ION ENERGY AND ANGLE LAWS FOR Ti⁺ FROM A Ti TARGET: SOLUTION KEY

QUESTION (10 marks)

Atoms leave a flat Ti target with kinetic energy E, at polar angle θ from the surface normal. Both are taken just outside the surface, before any external field acts. Per sputtered atom, per unit energy and per unit solid angle, the parent distribution is the cosine-Thompson flux

f₀(E,θ) = E cosθ / [π J(0) (E+U)³], 0 ≤ E ≤ Eₘ,

with J(n) = ∫ E^(1+n/2)/(E+U)³ dE taken from 0 to Eₘ. Above Eₘ the model flux is zero. An atom leaves as a singly charged ion with probability

P = (v cosθ/v₀)ⁿ, 0 ≤ n < 4,

where v is its speed and v cosθ its normal exit velocity.

Model data: assumed surface barrier U = 5 eV, assumed cut-off Eₘ = 200 eV, assumed exponent n = 1, assumed reference speed v₀ = 10⁶ m/s. The atomic mass is M = 47.867 amu.

(a) Find the ion distribution in E and θ, its peak energy, and the angle at which it falls to half its normal-direction value. Compare with the neutrals. (5 marks)
(b) Find the energy spectrum of the ions summed over all exit angles, and the ion fraction β, the number of ions per sputtered atom. (5 marks)

Notation: E₀ = Mv₀²/2 = 2.48 × 10⁵ eV, so that v/v₀ = (E/E₀)^(1/2). The largest P in the model, at E = Eₘ and θ = 0, is 0.0284. Neutrals follow f₀(1−P); to leading order in P their distribution is f₀.

WRONG ATTEMPT: THE ION FRACTION REACHED HERE IS FALSE

W1. For the energy law, the ionisation probability at energy E is set to
P = (v/v₀)ⁿ = (E/E₀)^(n/2).

W2. The parent flux summed over the hemisphere is E/[J(0)(E+U)³], because ∫ cosθ dΩ = π. Multiplication by W1 gives the ion energy spectrum
F(E) = E^(1+n/2) / [J(0) E₀^(n/2) (E+U)³].

W3. For the angular law, the probability is set to P = (v cosθ/v₀)ⁿ. Multiplication by f₀ and integration over energy give the ions per unit solid angle
G(θ) = J(n) cos^(1+n)θ / [π J(0) E₀^(n/2)].

W4. Integration of W2 over energy gives the ion fraction
β = J(n) / [J(0) E₀^(n/2)] = 0.00820. (WRONG)

THE SYMPTOM

F(E) and G(θ) count the same ions, sorted once by energy and once by direction. Their totals must therefore agree. With dΩ = 2π sinθ dθ and u = cosθ,

∫ cos^(1+n)θ dΩ = 2π ∫ u^(1+n) du = 2π/(n+2), u from 0 to 1.

The total of W3 is thus

∫ G dΩ = [2/(n+2)] J(n) / [J(0) E₀^(n/2)] = 0.00547,

whereas the total of W2 is 0.00820. For every n > 0 the two totals disagree.

THE FAULTY LINE

The fault is W1. It uses the total velocity, although the stated probability depends on the normal velocity. At angle θ it overstates P by the factor 1/cosⁿθ. W3 uses the normal velocity and is correct.

The peak energy does not reveal the slip. W1 has the right dependence on E, so the curve in W2 has the right shape and the wrong height.

MENDED DERIVATION

R1. One probability serves both laws:
P = (v cosθ/v₀)ⁿ = (E/E₀)^(n/2) cosⁿθ. [1 mark]

R2. Multiplication by f₀ gives the joint ion distribution
f₊(E,θ) = E^(1+n/2) cos^(1+n)θ / [π J(0) E₀^(n/2) (E+U)³]. [1 mark]

R3. At fixed θ < 90°, the logarithmic derivative is
∂ ln f₊/∂E = (1+n/2)/E − 3/(E+U)
= [(1+n/2)U − (2−n/2)E] / [E(E+U)].
For n < 4 it changes from positive to negative at
Eₚ = U(2+n)/(4−n),
which is the peak provided that Eₚ < Eₘ. Here Eₚ = 5 eV. Setting n = 0 gives the neutral peak U/2 = 2.50 eV. The ion peak lies higher by 2.50 eV. [2 marks]

R4. At fixed E, the intensity per unit solid angle falls to half its normal-direction value when cos^(1+n)θ = 1/2, so
θ½ = arccos[2^(−1/(1+n))].
This is 45° for the ions and, with n = 0, 60° for the neutrals. The ions are concentrated towards the normal. [1 mark]

R5. Integration of R2 over the hemisphere, with the angular integral found above, gives the energy spectrum
F₊(E) = [2/(n+2)] E^(1+n/2) / [J(0) E₀^(n/2) (E+U)³].
The factor 2/(n+2) is the mean of cosⁿθ over the cosine flux. [2 marks]

R6. Let x = E/U, X = Eₘ/U = 40, and I(n) = ∫ x^(1+n/2)/(1+x)³ dx from 0 to X. Then J(n) = U^(n/2−1) I(n), and integration of R5 over energy gives
β = [2/(n+2)] (U/E₀)^(n/2) I(n)/I(0). [1 mark]

R7. The two integrals are elementary. For n = 0,
I(0) = X²/[2(1+X)²] = 0.476.
For n = 1, the substitution x = s² turns the integrand into 2s⁴/(1+s²)³, and
I(1) = (3/4) arctan√X − √X(5X+3)/[4(1+X)²] = 0.870.
Hence β = 0.00547. [2 marks]

Check: the integral of G over the hemisphere gives the same β, so the energy and angular laws now count equal numbers of ions.

SIZE OF THE ERROR FOR Ti⁺

Division of W4 by R6 removes J(n), J(0) and E₀:

β(wrong)/β(right) = (n+2)/2 = 1 + n/2.

The relative error is n/2, whatever the values of U, Eₘ, M and v₀. For the assumed exponent it is 50 %.

E is varied in the plot of the wrong spectrum F(E) from W2 and the mended spectrum F₊(E) from R5, with U = 5 eV, Eₘ = 200 eV, n = 1 and v₀ = 10⁶ m/s held fixed. Both curves peak at Eₚ = 5 eV, but the wrong one is higher by the same factor, 1.50, at every energy above zero.

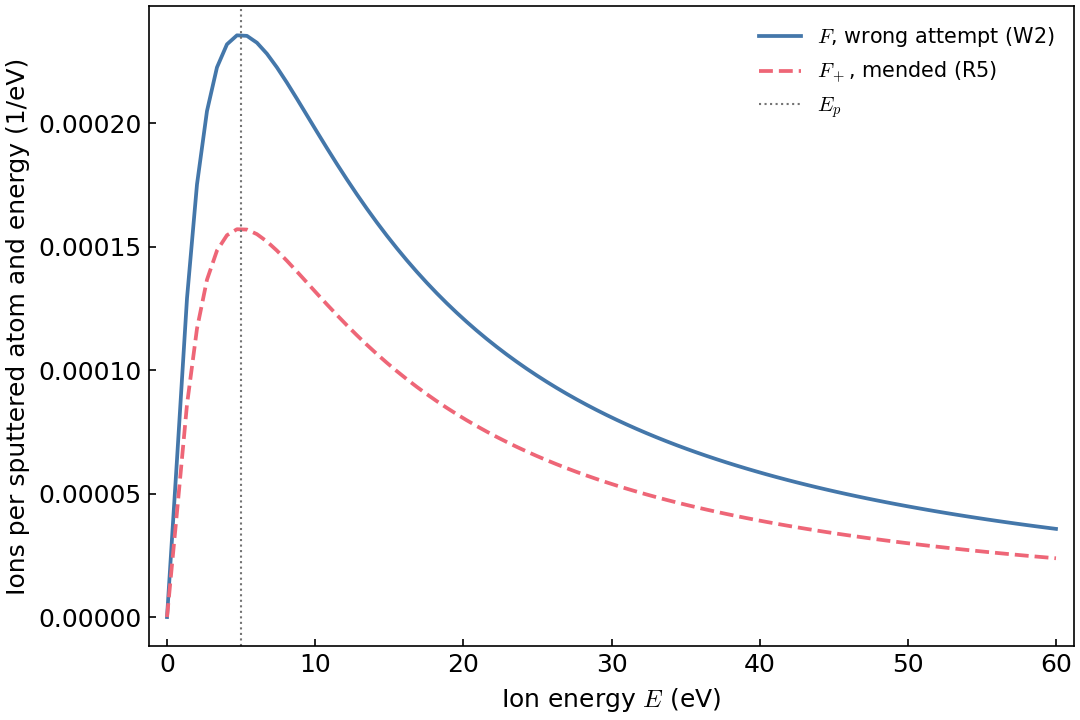

Quantity | Wrong attempt | Mended result
Ion fraction β | 0.00820 | 0.00547
Ions per 1000 sputtered atoms | 8.20 | 5.47
Peak energy (eV) | 5 | 5

These figures belong to the model with the assumed U, Eₘ, n and v₀.

Marking: an answer that follows W1 to W4 keeps the marks for part (a) if R1 to R4 are shown there. In part (b) it loses the 2 marks of R5, where the angular mean is missing, and can earn the marks of R6 and R7 for a correct energy integration carried through with the wrong prefactor.